# Tunnel-oxide field of a charge-trap cell

In a charge-trap cell with laterally uniform trapped charge, the field in the tunnel oxide is

$$E_t=\frac{V-\Delta V_T}{T},\qquad V=V_G-V_{FB}^{0}-\psi_s .$$

Here $V_G$ is the gate voltage, $V_{FB}^{0}$ the flat-band voltage of the cell without trapped charge, $\psi_s$ the surface potential of the silicon, $\Delta V_T$ the threshold shift caused by the trapped charge, and $T$ the equivalent oxide thickness of the whole stack. The depth profile of the charge enters through $\Delta V_T$ alone. The field in the blocking layer needs one more quantity, the centroid of the charge.

## Premises and conventions

The cell is planar, and all quantities depend on the depth $x$ alone. The silicon surface is at $x=0$ and the metal gate at $x=L$. Between them lie three layers:

| Layer | Thickness | Permittivity |
|---|---|---|
| tunnel oxide | $d_1$ | $\varepsilon_{ox}$ |
| trapping nitride | $d_2$ | $\varepsilon_n$ |
| blocking layer | $d_3$ | $\varepsilon_b$ |

The derivation uses these premises:

1. The layers are linear dielectrics.
2. The nitride, including its two faces, holds trapped electrons with density $n(x)\ge 0$ per volume. A charge sheet is a limiting case of $n(x)$. There is no other charge in the stack or at the silicon surface.
3. The gate is an equipotential, with no potential drop inside it.
4. At given potentials of source, drain and body, the charge per area in the silicon is a function of $\psi_s$ alone, and it becomes strictly more negative as $\psi_s$ rises.
5. Threshold is the gate voltage at which $\psi_s$ reaches a fixed value $\psi_{th}$. It is read at the same contact potentials with and without trapped charge.
6. The trapped charge is the same when the field is evaluated and when the threshold is read.

Let $\phi(x)$ be the electrostatic potential in the stack and $F(x)=d\phi/dx$. This is minus the $x$-component of the electric field, so a positive $F$ drives electrons from the silicon towards the gate. The fields $E_t$ and $E_b$ are the values of $F$ in the tunnel oxide and in the blocking layer. The elementary charge is $q>0$.

At $V_G=V_{FB}^{0}$ the cell without trapped charge has no band bending and no field in the stack. Any further gate voltage is divided between the silicon and the stack. The work-function difference is a constant already contained in $V_{FB}^{0}$. Hence, with or without trapped charge,

$$V_G-V_{FB}^{0}=\psi_s+V,\qquad V=\int_0^L F(x)\,dx. \tag{1}$$

Thus $V$ is the electrostatic potential drop across the stack.

## Step 1: field at every depth

The charge density is $-qn$. Gauss's law in one dimension reads

$$\frac{d}{dx}\bigl[\varepsilon(x)F(x)\bigr]=q\,n(x).$$

In the tunnel oxide $n=0$, so $F$ has the constant value $E_t$ there. Integration from $0$ to $x$ gives

$$\varepsilon(x)F(x)=\varepsilon_{ox}E_t+q\int_0^x n(x')\,dx'. \tag{2}$$

The trapped electrons lying between the silicon and the depth $x$ therefore add to $\varepsilon F$ at that depth.

## Step 2: potential drop across the stack

Define the equivalent oxide depth

$$t(x)=\int_0^x\frac{\varepsilon_{ox}}{\varepsilon(x')}\,dx',\qquad T=t(L)=d_1+\frac{\varepsilon_{ox}}{\varepsilon_n}d_2+\frac{\varepsilon_{ox}}{\varepsilon_b}d_3 .$$

Divide (2) by $\varepsilon(x)$ and integrate over the stack:

$$V=E_t\,T+q\int_0^L\frac{dx}{\varepsilon(x)}\int_0^x n(x')\,dx'.$$

The double integral covers the region $0<x'<x<L$. Taking $x$ as the inner variable, at fixed $x'$ it runs from $x'$ to $L$, and

$$\int_{x'}^{L}\frac{dx}{\varepsilon(x)}=\frac{T-t(x')}{\varepsilon_{ox}} .$$

The drop becomes

$$V=E_t\,T+W,\qquad W=\frac{q}{\varepsilon_{ox}}\int_0^L n(x')\,\bigl[T-t(x')\bigr]\,dx'. \tag{3}$$

Each electron is weighted by its equivalent distance from the gate. All influence of the profile on the relation between $V$ and $E_t$ sits in the single number $W$.

## Step 3: the threshold shift is the same number

Let $Q_s(\psi_s)$ be the silicon charge per area. Gauss's law at the silicon surface, which carries no further charge, gives

$$\varepsilon_{ox}E_t=-Q_s(\psi_s),\qquad\text{so}\qquad E_t=g(\psi_s),\quad g=-\frac{Q_s}{\varepsilon_{ox}} . \tag{4}$$

By premise 4, $g$ is a strictly increasing function. At threshold $\psi_s=\psi_{th}$, and the tunnel-oxide field is $g(\psi_{th})$ whether or not the nitride is charged. Equations (1) and (3) then give

$$V_T=V_{FB}^{0}+\psi_{th}+T\,g(\psi_{th})+W .$$

For the cell without trapped charge, $W=0$ and the other three terms are unchanged. Subtraction leaves

$$\Delta V_T=W=\frac{q}{\varepsilon_{ox}}\int_0^L n(x)\,\bigl[T-t(x)\bigr]\,dx. \tag{5}$$

The weight in the threshold shift is thus identical to the weight in the potential drop at any other gate voltage.

## Step 4: the tunnel-oxide field

Inserting (5) into (3) and solving for $E_t$ gives

$$\boxed{E_t=\frac{V-\Delta V_T}{T}} \tag{6}$$

Equation (6) contains $\psi_s$ through $V$, so it remains to show that the profile does not return by that route. With (4), equation (6) becomes

$$V_G-V_{FB}^{0}-\Delta V_T=\psi_s+T\,g(\psi_s).$$

The right side increases strictly with $\psi_s$, so at most one surface potential satisfies the equation. Two cells with the same stack, silicon, contact potentials, $V_{FB}^{0}$, $V_G$ and $\Delta V_T$ therefore share the same $\psi_s$, and by (4) the same $E_t$, whatever their profiles.

Two consequences follow:

- At fixed $V$, each increment of the threshold shift lowers $E_t$ by that increment divided by $T$. The field vanishes at $\Delta V_T=V$.
- The quantity to hold fixed is the shift, not the amount of charge. By (5), moving a given number of electrons towards the gate reduces $\Delta V_T$, and by (6) this raises $E_t$ at fixed $V$.

## Step 5: the blocking-layer field

Let $N=\int_0^L n\,dx$ be the number of trapped electrons per area, with $N>0$, and define their centroid in equivalent oxide depth:

$$t_c=\frac1N\int_0^L n(x)\,t(x)\,dx .$$

Equation (5) then reads

$$\Delta V_T=\frac{qN}{\varepsilon_{ox}}(T-t_c),\qquad\text{so}\qquad qN=\frac{\varepsilon_{ox}\,\Delta V_T}{T-t_c}. \tag{7}$$

In the blocking layer the integral in (2) has reached its full value $N$, hence

$$\varepsilon_bE_b=\varepsilon_{ox}E_t+qN .$$

With (7),

$$E_b=\frac{\varepsilon_{ox}}{\varepsilon_b}\left[E_t+\frac{\Delta V_T}{T-t_c}\right]. \tag{8}$$

Replacing $E_t$ by (6) and using

$$\frac{1}{T-t_c}-\frac1T=\frac{t_c}{T(T-t_c)}$$

turns this into

$$E_b=\frac{\varepsilon_{ox}}{\varepsilon_b}\left[\frac VT+\frac{t_c\,\Delta V_T}{T\,(T-t_c)}\right]. \tag{9}$$

The first term is the blocking-layer field without trapped charge at the same $V$. The second is positive and grows with $t_c$. At a given shift, charge closer to the gate must be more numerous by (7), and it leaves a larger field in the blocking layer. The centroid lies between the two faces of the nitride,

$$d_1\le t_c\le d_1+\frac{\varepsilon_{ox}}{\varepsilon_n}d_2 ,$$

so sheets at these two faces give the lower and upper bounds of $E_b$ at fixed $V$ and $\Delta V_T$.

## Numerical illustration: TANOS at +18 V with a 5 V shift

TANOS denotes the stack TaN / Al₂O₃ / Si₃N₄ / SiO₂ / Si. The model cell has the following assumed layer parameters:

| Layer | Assumed thickness (nm) | Assumed relative permittivity |
|---|---|---|
| SiO₂ tunnel oxide | 4 | 3.9 |
| Si₃N₄ trapping layer | 7 | 7.5 |
| Al₂O₃ blocking layer | 15 | 9 |

The neutral flat-band voltage is assumed to be −0.4 V, and the surface potential during the pulse 1 V. The field is evaluated at the end of the pulse, with the gate still at +18 V and the shift of 5 V already reached.

The drop across the stack is $V=$ 17.4 V, and the equivalent oxide thickness is $T=$ 14.1 nm. Equation (6) gives

$E_t=$ 0.877 V/nm.

At the same $V$ without trapped charge the field would be 1.23 V/nm. The shift has therefore lowered it by 0.354 V/nm.

No profile was needed for $E_t$. For the blocking layer, three profiles that all produce the same shift give, from (7) and (8):

| Trapped charge | $t_c$ (nm) | $N$ (cm⁻²) | $E_t$ (V/nm) | $E_b$ (V/nm) |
|---|---|---|---|---|
| sheet at the tunnel-oxide face | 4 | 1.06 × 10¹³ | 0.877 | 0.594 |
| uniform in the nitride | 5.82 | 1.30 × 10¹³ | 0.877 | 0.640 |
| sheet at the blocking-layer face | 7.64 | 1.66 × 10¹³ | 0.877 | 0.713 |

The potential drops confirm the first row. With the sheet at the tunnel-oxide face, the nitride field is $\varepsilon_bE_b/\varepsilon_n$. The drops are 3.51 V in the tunnel oxide, 4.99 V in the nitride and 8.91 V in the blocking layer. Before rounding, their sum equals $V$. In this model cell, moving the centroid across the nitride at constant shift raises the blocking-layer field by 0.120 V/nm and leaves the tunnel-oxide field unchanged.

The tunnel-oxide field follows one line for all three profiles, whereas the blocking-layer field splits into three as the threshold shift grows. Both fields are plotted against $\Delta V_T$ for the model cell at fixed $V=$ 17.4 V. With increasing shift $E_t$ falls and $E_b$ rises, most steeply for the sheet at the blocking-layer face.

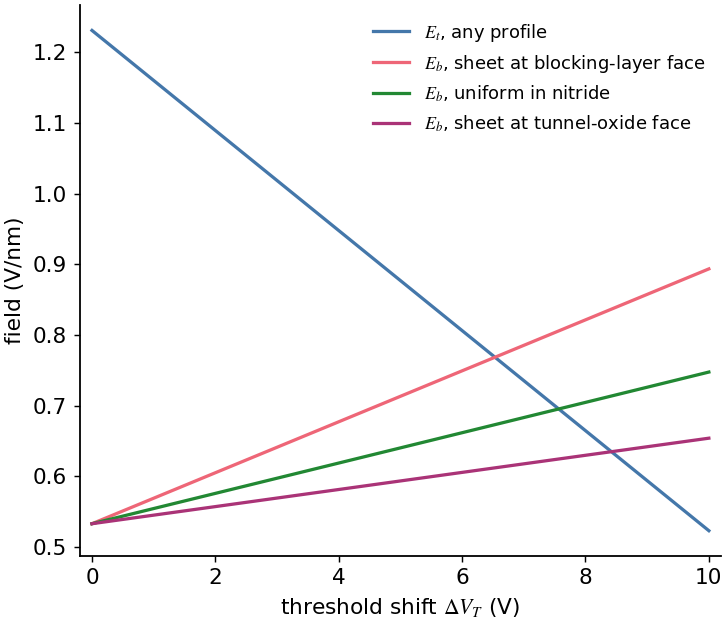

